QUESTION: At what temperature does an ammonium fluorosilicate layer vanish during a warming ramp?

After a low-temperature etch, my silicon nitride surface carries a uniform layer of ammonium fluorosilicate, (NH₄)₂SiF₆, with thickness h₀ = 10 nm. I warm the wafer in vacuum from T₀ = 200 K at a constant rate b = 0.1 K/s.

I model the loss of thickness as r(T) = r₀ exp(−E/kT), with an assumed activation energy E = 1 eV and an assumed prefactor r₀ = 10¹³ nm/s. Here k = 8.6173 × 10⁻⁵ eV/K is the Boltzmann constant.

(a) At what temperature Tf is the layer gone?
(b) How much of it is left when the wafer passes 345 K?
(c) What happens to Tf if I ramp at 1 K/s instead?

ANSWER

Premises

The layer has the temperature of the wafer. Its loss rate depends on temperature alone, not on the thickness that remains. Nothing redeposits, and the nitride neither adds to the layer nor changes its loss rate. Since E and r₀ are assumed, the temperatures below belong to this model layer.

Step 1: from the loss rate to an integral over temperature

While the layer exists,

dh/dt = −r₀ exp(−E/kT), with T = T₀ + bt.

Because dt = dT/b, the thickness at temperature T is

h(T) = h₀ − (r₀/b) ∫ exp(−E/kT′) dT′, taken from T₀ to T.

The layer is gone when h(Tf) = 0:

h₀ = (r₀/b) ∫ exp(−E/kT) dT, taken from T₀ to Tf.   (1)

Step 2: evaluate the integral for E ≫ kTf

Define

G(T) = (kT²/E) exp(−E/kT).

The product rule gives

dG/dT = (1 + 2kT/E) exp(−E/kT).

Integrate this from T₀ to T and call the integral of exp(−E/kT′) over the same range I(T). The bracket lies between 1 and 1 + 2kT/E throughout the range, so

[G(T) − G(T₀)] / (1 + 2kT/E) < I(T) < G(T) − G(T₀).   (2)

For E ≫ kTf the two bounds merge at T = Tf. If the loss at the start is also negligible, G(T₀) drops out, and equation (1) becomes

h₀ = (r₀ k Tf² / (bE)) exp(−E/kTf).   (3)

This has a direct reading. The time kTf²/(bE) is what the ramp needs to cross a temperature interval kTf²/E. The layer vanishes when the loss rate at Tf, multiplied by that time, equals the initial thickness.

Step 3: solve for Tf

Tf appears both in the exponent and in front of it. Put x = E/(kTf), so that kTf²/E = E/(kx²). Equation (3) then reads

x² exp(x) = A, with A = r₀E/(b k h₀).

Take the square root and divide by 2:

(x/2) exp(x/2) = √A / 2.

The principal Lambert function W is defined for positive z by W(z) exp(W(z)) = z. Therefore

x = 2 W(√A / 2) and Tf = E/(kx).   (4)

The left side x² exp(x) rises steadily for x > 0, so there is one positive solution.

(a) The temperature at which the layer vanishes

With units,

A = (10¹³ nm/s)(1 eV) / [(0.1 K/s)(8.6173 × 10⁻⁵ eV/K)(10 nm)] = 1.160 × 10¹⁷.

All units cancel, as the Lambert function requires. Equation (4) gives

x = 32.34

Tf = (1 eV) / [(8.6173 × 10⁻⁵ eV/K)(32.34)] = 358.8 K.

Put this back into equation (3):

• loss rate at Tf: r₀ exp(−x) = 0.0901 nm/s
• temperature interval: kTf²/E = 11.1 K
• time to cross it: (11.1 K)/(0.1 K/s) = 111 s
• product of rate and time: 10 nm, which is h₀.

Now test the two approximations. The starting term that was dropped corresponds to a thickness (r₀/b)G(T₀) = 2.2 × 10⁻¹¹ nm, less than a millionth of h₀. The other neglected quantity is 2kTf/E = 0.062.

To see what these do to the temperature, solve equation (1) without either approximation. With the exponential integral E₁(z) = ∫ exp(−s)/s ds, taken from z to ∞, an antiderivative of exp(−E/kT) is

T exp(−E/kT) − (E/k) E₁(E/kT).

Inserting the limits T₀ and Tf and finding the root numerically gives 359.4 K. This is 0.6 K above the result of equation (3).

The sign of the difference follows from (2). The integral is smaller than G(Tf), so equation (3) overstates the loss and puts the end of the layer too early.

(b) The thickness left at 345 K

Here the bounds in (2) do the work. Multiplied by r₀/b, they enclose the thickness lost by the time the wafer reaches T = 345 K.

Upper bound on the loss:

(r₀/b)[G(T) − G(T₀)] = 2.53 nm.

Lower bound on the loss:

(2.53 nm)/(1 + 2kT/E) = 2.39 nm.

Subtract each from 10 nm. The remaining thickness lies between 7.47 nm and 7.61 nm.

More than half of the layer is therefore still present 13.8 K below the Tf of part (a). The loss is concentrated near the end of the ramp because the rate grows exponentially with −1/T.

(c) The faster ramp

Replacing b by 1 K/s changes A to 1.160 × 10¹⁶. Equation (4) then gives

x = 30.18 and Tf = 384.6 K.

The layer now survives to a temperature 25.7 K higher. The logarithm of equation (3) shows why:

ln b = constant + 2 ln Tf − E/(kTf).

Here b and Tf are understood as numerical values in fixed units. Differentiating with respect to Tf and inverting gives

dTf/d(ln b) = kTf² / (E + 2kTf).

This is positive, so a faster ramp raises Tf. At the original ramp rate the slope is 10.4 K per unit of ln b.

The elapsed time moves the other way. From t = (Tf − T₀)/b,

• at 0.1 K/s: t = 1590 s
• at 1 K/s: t = 185 s.

The faster ramp removes the layer sooner, but at a higher wafer temperature.

The plot below shows the remaining thickness h(T) for both ramp rates, computed from the full integral with h₀ = 10 nm, T₀ = 200 K, E = 1 eV and r₀ = 10¹³ nm/s held fixed. Each layer thins more and more steeply until it is gone, and the faster ramp shifts this loss to higher temperatures. At the marked 345 K, the layer on the slower ramp is already visibly thinner, while the one on the faster ramp is still almost complete.

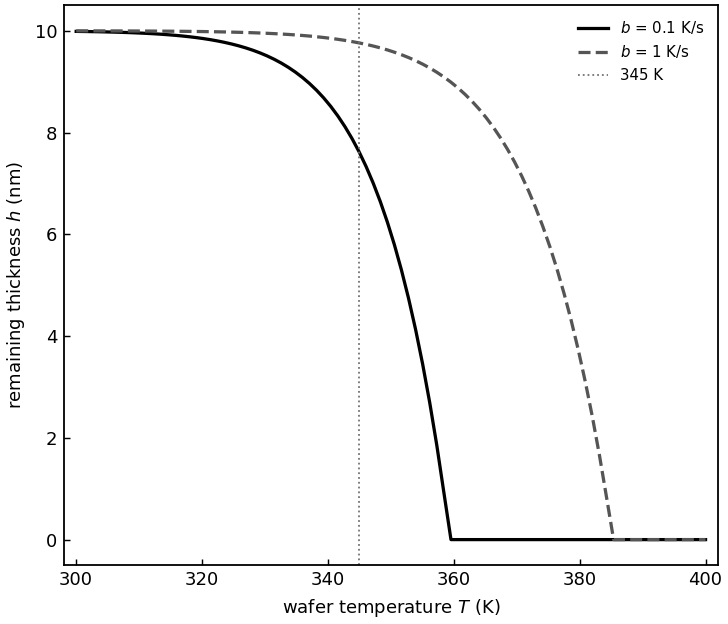

Results from equations (2)–(4)

(a) Tf = 358.8 K.
(b) Between 7.47 nm and 7.61 nm remains at 345 K.
(c) Tf rises to 384.6 K.